\section*{Coulomb interaction in a plane, between planes and under a metal gate}

\paragraph{Conventions.} SI units are used, with $e>0$. A semiconductor of uniform static dielectric constant $\kappa$ fills the half-space $z>0$; the surface $z=0$ belongs to an ideal metal at fixed potential. Without a gate, the same medium fills all space. Layers are sheets of zero thickness. $V(r)$ is the mutual potential energy of two electrons at in-plane separation $r$, without the response of the other electrons. The energy of an electron with its own image does not depend on $r$ and is left out. The transform is $v(\mathbf q)=\int d^2r\,e^{-i\mathbf q\cdot\mathbf r}V(r)$, with $q=|\mathbf q|>0$.

\subsection*{Result}

For one layer, for two layers a distance $s$ apart, and for one layer at distance $d$ from the gate,
\begin{equation}
v_{\rm same}=\frac{e^2}{2\varepsilon_0\kappa q},\qquad
v_{\rm two}=v_{\rm same}\,e^{-qs},\qquad
v_{\rm gate}=v_{\rm same}\left(1-e^{-2qd}\right).
\label{result}
\end{equation}
The gated interaction has the limits
\begin{equation}
v_{\rm gate}\to w=\frac{e^2d}{\varepsilon_0\kappa}\quad(q\to0),\qquad
V_{\rm gate}\to\frac{e^2d^2}{2\pi\varepsilon_0\kappa r^3}\quad(r\gg d).
\label{limits}
\end{equation}
In Gaussian units $e^2/4\pi\varepsilon_0$ becomes $e^2$, so that $v_{\rm same}=2\pi e^2/\kappa q$, $w=4\pi e^2d/\kappa$ and the tail is $2e^2d^2/\kappa r^3$.

\paragraph{Inversion.} Let $v_1$ and $v_2$ be readings of $v_{\rm gate}$ at $q_1$ and $2q_1$, with $v_1/2<v_2<v_1$. Then
\begin{equation}
x=\frac{2v_2}{v_1}-1,\qquad d=\frac{1}{2q_1}\ln\frac1x,\qquad
\kappa=\frac{e^2(1-x)}{2\varepsilon_0q_1v_1}.
\label{inversion}
\end{equation}

\paragraph{Errors.} If the readings have small relative errors $\epsilon_1$ and $\epsilon_2$, then to first order
\begin{equation}
\delta d=\frac{1+x}{2q_1x}(\epsilon_1-\epsilon_2),\qquad
\frac{\delta\kappa}{\kappa}=\frac{2x\,\epsilon_1-(1+x)\,\epsilon_2}{1-x},
\label{errors}
\end{equation}
\begin{equation}
\frac{\delta w}{w}=\Lambda\epsilon_1+(1-\Lambda)\epsilon_2,\qquad
\Lambda=\frac{1+x}{x\ln(1/x)}-\frac{2x}{1-x}.
\label{werror}
\end{equation}
For independent errors of equal relative standard deviation $\sigma$,
\begin{equation}
\sigma_d=\frac{\sqrt2\,(1+x)\,\sigma}{2q_1x},\qquad
\frac{\sigma_\kappa}{\kappa}=\frac{\sqrt{4x^2+(1+x)^2}}{1-x}\,\sigma,\qquad
\frac{\sigma_w}{w}=\sqrt{\Lambda^2+(1-\Lambda)^2}\,\sigma.
\label{sigmas}
\end{equation}

\subsection*{Problem}

An InAs surface well lies under an epitaxial Al film. A spacer of thickness $b=10$ nm separates the film from the top of the well. The model treats the film as the ideal gate, the electrons as one sheet, and spacer, well and substrate as one medium. An electrostatic calculation holds a density wave $n\cos(q\,x_\parallel)$ of electrons fixed in the sheet, $x_\parallel$ being an in-plane coordinate, and reads the amplitude $U$ of an electron's potential energy there. Since $U=v_{\rm gate}(q)\,n$, each run yields one value of $v_{\rm gate}$. The following readings are made up for this exercise and rounded; their errors are independent, with $\sigma=0.5\,\%$.

\begin{center}
\begin{tabular}{lccc}
$q$ (nm$^{-1}$) & 0.04 & 0.08 & 0.12\\
$U/n$ (eV\,nm$^2$) & 9.87 & 6.65 & 4.85
\end{tabular}
\end{center}

Infer $d$, $\kappa$, the depth $d-b$ of the sheet below the top of the well, and $w$ from the first two readings. Test the model with the third, $v_3$.

\subsection*{Solution}

The first two readings give $x=0.348$. Equations (\ref{inversion}) and (\ref{sigmas}) then yield
\begin{equation}
d=(13.21\pm0.34)\ {\rm nm},\qquad
\kappa=14.95\pm0.17.
\end{equation}
The sheet lies $3.21\pm0.34$ nm below the top of the well, $b$ being taken as free of error. The long-wave interaction is $w=(15.99\pm0.24)$ eV\,nm$^2$.

The compiled static dielectric constant of InAs, 14.84 (300 K; Rakita 2019), lies within one standard error of the inferred $\kappa$. The readings are therefore compatible with a medium that has this value throughout.

For the third reading the model predicts
\begin{equation}
v_3^{\rm pred}=\frac{v_1}{3}\,(1+x+x^2)=4.83\ {\rm eV\,nm^2}.
\label{third}
\end{equation}
The reading deviates from this by $0.40\,\%$, within the standard error of $0.97\,\%$ derived below. The third reading thus does not contradict the model.

The wave number $q$ is varied on logarithmic axes, with $d=13.21$ nm and $\kappa=14.95$ held fixed at the values inferred from the first two readings. The gated interaction levels off at $w$ for small $q$ and joins the ungated $v_{\rm same}$ for large $q$. The three readings follow it from the crossover towards $v_{\rm same}$.

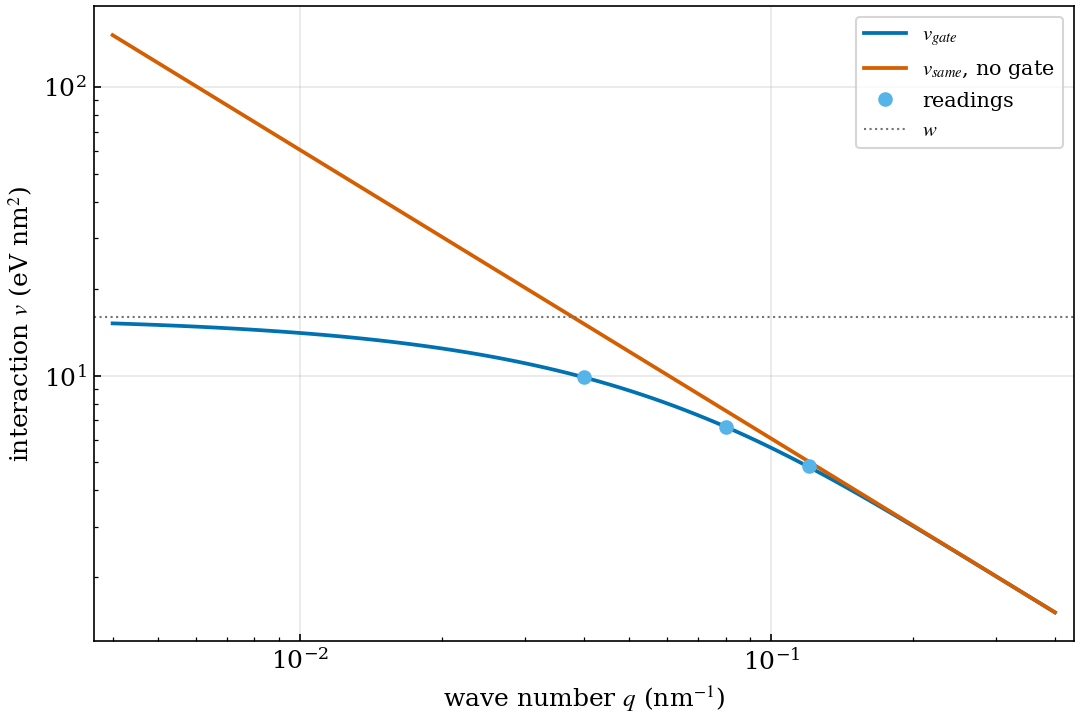

\subsection*{Proofs}

\paragraph{Interaction.} Let one electron be at height $z'$ and the other at $z$. Poisson's equation, transformed in the plane, is
\begin{equation}
\left(q^2-\frac{\partial^2}{\partial z^2}\right)v(q;z,z')=\frac{e^2}{\varepsilon_0\kappa}\,\delta(z-z').
\label{poisson}
\end{equation}
Without a gate the solution that decays on both sides is $A\,e^{-q|z-z'|}$. Its slope drops by $2qA$ at $z=z'$, and (\ref{poisson}) requires a drop of $e^2/\varepsilon_0\kappa$. Hence $A=e^2/2\varepsilon_0\kappa q$, which gives $v_{\rm same}$ at $z=z'$ and $v_{\rm two}$ at $|z-z'|=s$.

With the gate, $v$ must vanish at $z=0$. The function
\begin{equation}
v(q;z,z')=\frac{e^2}{2\varepsilon_0\kappa q}\left[e^{-q|z-z'|}-e^{-q(z+z')}\right]
\label{green}
\end{equation}
does so, decays for $z\to\infty$, and has the required drop of slope, because the second term is smooth for $z>0$. Two such solutions differ by a combination of $e^{qz}$ and $e^{-qz}$; decay removes the first and the condition at $z=0$ the second, so the solution is unique. Setting $z=z'=d$ gives $v_{\rm gate}$.

\paragraph{Limits.} For $q\to0$, $1-e^{-2qd}\to2qd$, which gives $w$. In real space the second term of (\ref{green}) is the image charge at distance $2d$ from the layer:
\begin{equation}
V_{\rm gate}(r)=\frac{e^2}{4\pi\varepsilon_0\kappa}\left[\frac1r-\frac1{\sqrt{r^2+4d^2}}\right].
\end{equation}
For $r\gg d$ the bracket tends to $2d^2/r^3$, which gives the tail in (\ref{limits}).

\paragraph{Inversion.} Put $x=e^{-2q_1d}$. Then $v_1\propto1-x$ and $v_2\propto(1-x^2)/2$ with the same factor $e^2/2\varepsilon_0\kappa q_1$, so $v_2/v_1=(1+x)/2$. This gives $x$, its logarithm gives $d$, and $v_1$ gives $\kappa$. Likewise $v_3\propto(1-x^3)/3$, and division by $v_1$ gives (\ref{third}).

\paragraph{Errors.} From $1+x=2v_2/v_1$ follows $\delta x=(1+x)(\epsilon_2-\epsilon_1)$. Insertion into $\delta d=-\delta x/2q_1x$ and $\delta\kappa/\kappa=-\delta x/(1-x)-\epsilon_1$ gives (\ref{errors}). Since $w\propto d/\kappa$, subtraction of the relative errors gives (\ref{werror}). Squares of the coefficients add for independent errors, which gives (\ref{sigmas}).

In (\ref{errors}) $\epsilon_1$ raises both $d$ and $\kappa$, and $\epsilon_2$ lowers both. Their errors are therefore positively correlated, and the relative variance of $w$ is smaller than the sum of those of $d$ and $\kappa$.

For the third reading, with relative error $\epsilon_3$, (\ref{third}) gives
\begin{equation}
\delta\!\left(\frac{v_3}{v_3^{\rm pred}}\right)=\epsilon_3-(1-c)\,\epsilon_1-c\,\epsilon_2,\qquad
c=\frac{(1+2x)(1+x)}{1+x+x^2},
\end{equation}
to first order about agreement, and hence the standard error $\sigma\sqrt{1+(1-c)^2+c^2}$.

\paragraph{Choice of wave number.} With $t=2q_1d$, (\ref{sigmas}) reads $\sigma_d/d=\sqrt2\,\sigma\,(1+e^t)/t$. This is stationary where $(t-1)e^t=1$. The left side increases for $t>0$, so there is one such point, and it is a minimum because $\sigma_d$ diverges at both ends. It lies at
\begin{equation}
t=1+W(1/e)=1.28,
\end{equation}
where $W$ is the principal Lambert function. For the inferred $d$ this means $q_1=0.0484$ nm$^{-1}$.

As $t\to0$, the relative errors of $d$ and $\kappa$ diverge. In $\Lambda=(1+e^t)/t-2/(e^t-1)$ the terms $2/t$ cancel and $\Lambda\to2$, so $\sigma_w/w\to\sqrt5\,\sigma$. Long-wave readings thus fix the ratio $d/\kappa$ but not $d$ and $\kappa$ separately.